# The range of a gradient-corrected response

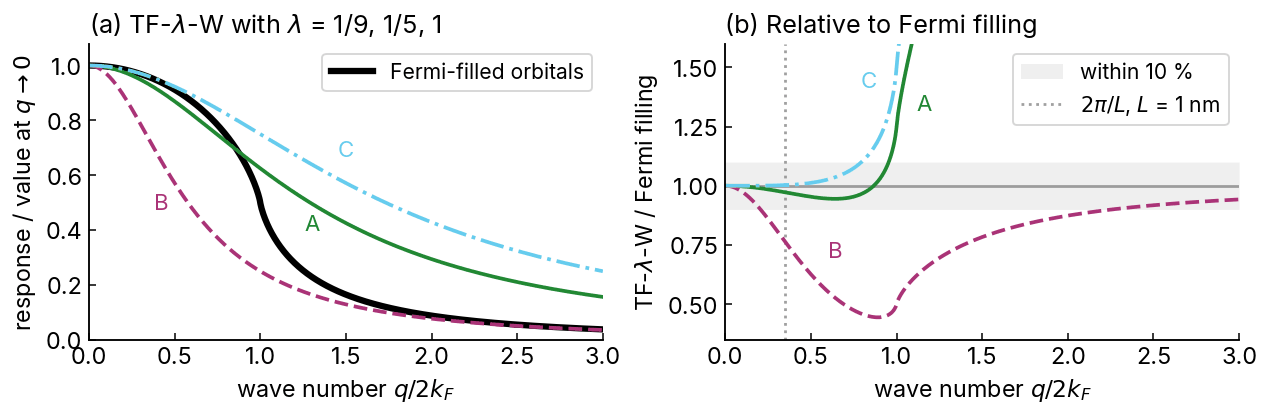

A weak static potential of wave number $q$ modulates a uniform gas of non-interacting electrons. Filling orbitals up to the Fermi wave number $k_F$ gives the black response. Thomas–Fermi theory with $\lambda$ times the von Weizsäcker gradient energy replaces it by

$$R(s)=\frac{1}{1+3\lambda s^2},\qquad s=\frac{q}{2k_F},$$

scaled to 1 at $s\to0$. A larger $\lambda$ makes $R$ fall faster, which assigns the letters in panel (a).

For small $s$, the black curve follows $1-s^2/3$ and the formula $1-3\lambda s^2$. They agree for $\lambda=1/9$. In panel (b), this choice stays within 10 % up to $s\approx0.8$. The dotted line marks a 1 nm wavelength at 25 electrons per nm³, so at that density the formula serves down to about $1\ \text{nm}\times0.35/0.8\approx0.44$ nm.

Curve A stays in the band longer, although it is less accurate at the dotted line: it first dips below 1, and its later rise must make up that deficit.

For large $s$, the black curve approaches $1/(3s^2)$, which requires $\lambda=1$. Follow B to its return into the band: from there on, the simple formula works again. Between A's exit and B's return, none of the three choices is good to 10 %.